Full permutation symmetry and the Kleinman condition

STATEMENTS

Conventions. Fields and polarisations are written as sums over positive and negative frequencies,

E(t) = Σ_σ E(σ) exp(−iσt),  E(−σ) = E(σ)*,

and likewise for P(t). A static field is the single term σ = 0. The second-order polarisation is

P_i(σ) = ε0 Σ χ_ijk(−σ; β, γ) E_j(β) E_k(γ),  (1)

summed over j, k and over all ordered pairs of frequencies with β + γ = σ. The three arguments of χ add up to zero, and the first is minus the output frequency. Interchanging (j, β) with (k, γ) leaves the field product in (1) unchanged, so χ is chosen symmetric under this interchange. For second-harmonic generation (SHG), d_ijk = χ_ijk(−2ω; ω, ω)/2, and the last two indices are contracted as xx, yy, zz, yz, xz, xy → 1, 2, 3, 4, 5, 6.

Premises.
(a) The medium has coordinates q and, per unit volume, the Lagrangian L0(q, dq/dt) + E(t)·P(q). L0 does not depend explicitly on time, and there is no dissipation.
(b) L0 is unchanged when dq/dt is reversed.
(c) A weak field of period T, with no multiple of 2π/T at a free-oscillation frequency, produces one T-periodic response near equilibrium. It is analytic in the field amplitudes, and χ is continuous in its frequencies away from resonances and analytic near zero frequency.

Results.
1. Full permutation symmetry: χ_ijk(α; β, γ) is unchanged when the pairs (i, α), (j, β), (k, γ) are permuted in any way. It is also real.
2. Manley-Rowe relations: for ω3 = ω1 + ω2, with positive frequencies, ω1 ≠ ω2, and no other second-order mixing among the three waves, the mean powers W_n which the waves deliver to the medium through P of second order obey W1/ω1 = W2/ω2 = −W3/ω3.
3. Kleinman condition: if χ keeps its values when the frequencies are permuted at fixed indices, the indices may be permuted alone. The 18 coefficients d_il then reduce to 10.
4. Pockels effect and rectification: in the principal axes of the linear dielectric tensor, r_ijk = −2χ_ijk(−ω; ω, 0)/(n_i² n_j²), and the same coefficients give the rectified polarisation.
5. In class 422, SHG has the single independent coefficient d14 = −d25. The Kleinman condition sets it to zero. With dispersion, its expansion at low frequency starts no earlier than ω².

PROOF OF 1: FULL PERMUTATION SYMMETRY

Let all frequencies be multiples of 2π/T. Define the averaged action

A[q, E] = (1/T) ∫ (L0 + E·P(q)) dt,

integrated over one period, and let Λ(E) be its value at the periodic response q belonging to E.

When E changes by δE, q changes by a periodic δq. The contribution of δq to δA is integrated by parts. The boundary terms cancel by periodicity, and the remaining integrand vanishes by the Euler-Lagrange equations. What is left is the explicit change of E:

δΛ = (1/T) ∫ P·δE dt = Σ_σ P_i(σ) δE_i(−σ).

The time average has kept the products whose frequencies add up to zero. The real and imaginary parts of the amplitudes vary independently, so the coefficients can be read off:

P_i(σ) = ∂Λ/∂E_i(−σ).  (2)

Thus −Λ plays the part of a time-averaged interaction energy. Differentiate (2) with respect to E_j(β) and E_k(γ) at zero field, with σ = β + γ = −α. In (1) the two orders of the factors contribute equally, also when β = γ, so

2ε0 χ_ijk(α; β, γ) = ∂³Λ / ∂E_i(α) ∂E_j(β) ∂E_k(γ).  (3)

The order of differentiation is immaterial, so the pairs can be permuted freely. Continuity extends the result to frequencies without a common period.

For reality, premise (b) makes q(−t) the response to E(−t). Time reversal replaces each amplitude at σ by that at −σ, so (1) gives χ_ijk(−α; −β, −γ) = χ_ijk(α; β, γ). Since E(t) and P(t) are real, the left side also equals χ_ijk(α; β, γ)*. Hence χ is real.

PROOF OF 2: MANLEY-ROWE RELATIONS

For the three waves, the cubic part of Λ is Z + Z*, where by (3)

Z = 2ε0 χ_ijk(−ω3; ω1, ω2) E_i(ω3)* E_j(ω1) E_k(ω2),

summed over the indices. Equation (2) gives

E(ω3)*·P(ω3) = Z,  E(ω1)*·P(ω1) = E(ω2)*·P(ω2) = Z*.

The mean power delivered by wave n is the average of E_n·dP_n/dt:

W_n = 2 Re[−iω_n E(ω_n)*·P(ω_n)] = 2ω_n Im[E(ω_n)*·P(ω_n)].

Therefore W3 = 2ω3 Im Z, W1 = −2ω1 Im Z and W2 = −2ω2 Im Z. Division by the frequencies gives the relations. The sum W1 + W2 + W3 vanishes because ω3 = ω1 + ω2.

PROOF OF 3: KLEINMAN CONDITION

Full permutation symmetry gives, for example,

χ_ijk(−ω3; ω1, ω2) = χ_jik(ω1; −ω3, ω2).

Under the assumption of result 3, the frequencies on the right can be put back in their original order while j, i, k stay in place:

χ_ijk(−ω3; ω1, ω2) = χ_jik(−ω3; ω1, ω2).

The same argument applies to every permutation of the indices. The assumption holds when all three frequencies tend to zero, because their order then has no effect.

For SHG, symmetry in j and k leaves 3 × 6 = 18 coefficients. The Kleinman condition adds eight equalities:

d12 = d26, d13 = d35, d15 = d31, d16 = d21,
d23 = d34, d24 = d32, d14 = d25 = d36.

The last line contains four of them, and 18 − 8 = 10 coefficients remain.

PROOF OF 4: POCKELS EFFECT AND RECTIFICATION

With a static field E(0), the two orders in (1) give

P_i(ω) = 2ε0 χ_ijk(−ω; ω, 0) E_j(ω) E_k(0).

The relative dielectric tensor therefore changes by Δε_ij = 2χ_ijk(−ω; ω, 0) E_k(0). To first order, the inverse tensor η changes by −ε⁻¹ Δε ε⁻¹. In principal axes ε_ii = n_i², so

Δη_ij = −2χ_ijk(−ω; ω, 0) E_k(0)/(n_i² n_j²).

With the definition Δη_ij = r_ijk E_k(0), this is the stated formula. Permuting the first two pairs and then reversing all frequencies shows that r_ijk = r_jik.

A single wave at ω produces the static polarisation

P_k(0) = 2ε0 χ_kij(0; ω, −ω) E_i(ω) E_j(ω)*.

By result 1, χ_kij(0; ω, −ω) = χ_jik(−ω; ω, 0). Hence

P_k(0) = −ε0 n_i² n_j² r_ijk E_i(ω) E_j(ω)*,

summed over i and j. One set of coefficients describes both effects.

PROOF OF 5: CLASS 422

Let the fourfold axis be z. A twofold rotation about an axis reverses the other two coordinates. Invariance under the twofold rotations about x, y and z requires the numbers of indices x, y and z to have the same parity. Since they add up to three, each index occurs once. The fourfold rotation x → y, y → −x then gives

χ_xyz = −χ_yxz,  χ_xzy = −χ_yzx,  χ_zxy = −χ_zyx,

each at fixed frequencies.

In SHG the two input frequencies are equal, so χ_zxy = χ_zyx, and both vanish. What remains is d14 = −d25, with

P_x(2ω) = 4ε0 d14 E_y(ω) E_z(ω),
P_y(2ω) = −4ε0 d14 E_x(ω) E_z(ω),
P_z(2ω) = 0.

The Kleinman condition demands d14 = d25, which together with d14 = −d25 gives zero. This conclusion applies at ω = 0. Reversal of all frequencies leaves χ unchanged, so d14 is an even function of ω. Being analytic near ω = 0 and zero there, it has no term below ω².

NUMERICAL ILLUSTRATION: A MODEL CRYSTAL IN THE CLASS OF TeO2

TeO2 is taken in class 422. The following model crystal has this symmetry; its parameters are assumed and are not data for TeO2. Each of N units per volume has two in-plane oscillators u and v and one oscillator w along z. Each coordinate has the electron mass m, and the dipole moment is e(u_x + v_x, u_y + v_y, w), with e the elementary charge. The resonance frequencies are ω_u, ω_v and ω_w, and the coupling energy is

G (u_x v_y − u_y v_x) w.

The fourfold rotation and the twofold rotations leave this energy unchanged.

Write D_u(ω) = 1/(ω_u² − ω²), and similarly D_v and D_w. To first order, u_y(ω) = (e/m) D_u(ω) E_y(ω), with corresponding expressions for v_y and w. The second-order equations of motion along x are

d²u_x/dt² + ω_u² u_x = −(G/m) v_y w,
d²v_x/dt² + ω_v² v_x = +(G/m) u_y w.

Insert the first-order motions, take the component at 2ω and multiply u_x + v_x by Ne. Comparison with P_x(2ω) = 4ε0 d14 E_y E_z gives

d14 = [N e³ G/(4ε0 m³)] D_w(ω) [D_u(ω) D_v(2ω) − D_v(ω) D_u(2ω)].  (4)

Over a common denominator, the numerator of the last bracket is

(ω_v² − ω²)(ω_u² − 4ω²) − (ω_u² − ω²)(ω_v² − 4ω²) = 3ω²(ω_u² − ω_v²).

Therefore

d14 = [3N e³ G/(4ε0 m³)] ω² (ω_u² − ω_v²) D_u(ω) D_v(ω) D_u(2ω) D_v(2ω) D_w(ω).  (5)

The coefficient vanishes at ω = 0, as the Kleinman condition requires, and also when the two in-plane resonances coincide.

Assume ħω_u = 9 eV, ħω_v = 7 eV, ħω_w = 6 eV, N = 6 × 10²² cm⁻³ and G = 5 eV/Å³. Let the vacuum wavelength of the fundamental be λ = 1064 nm. With ω = 2πc/λ, the photon energy is ħω = 1.17 eV, and 2ħω lies below all three resonance energies. Equation (5) gives

d14 = −d25 = 1.81 × 10⁻¹³ m/V.

The first product in the bracket of (4) would by itself give 5.00 × 10⁻¹² m/V. The second product cancels all but a fraction 0.0362 of it. This remainder is due to dispersion.

At twice the wavelength, the model gives d14 = 3.68 × 10⁻¹⁴ m/V, smaller by a factor of 4.91. The factor ω² accounts for 4. The rest comes from the resonance denominators, which are larger at the lower frequency.

The plot below shows d14 of the model crystal against the wavelength λ, together with its leading term in ω² and the first product of (4) alone; the resonance energies, N and G keep the values assumed above. Towards long wavelengths the first product levels off, while d14 keeps falling and approaches the ω² term. Towards short wavelengths d14 rises above that term, because the resonance denominators shrink.

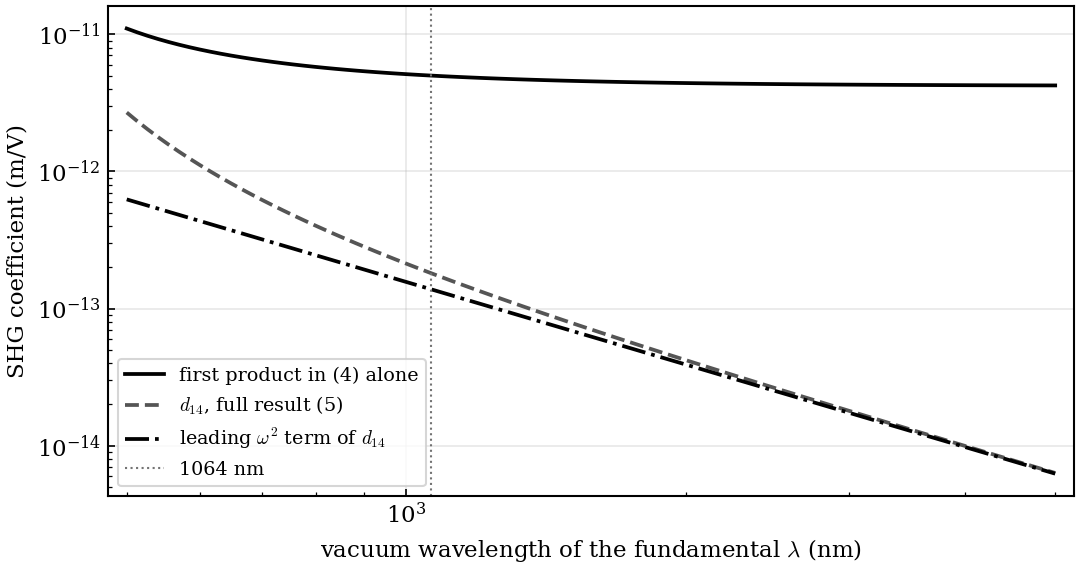

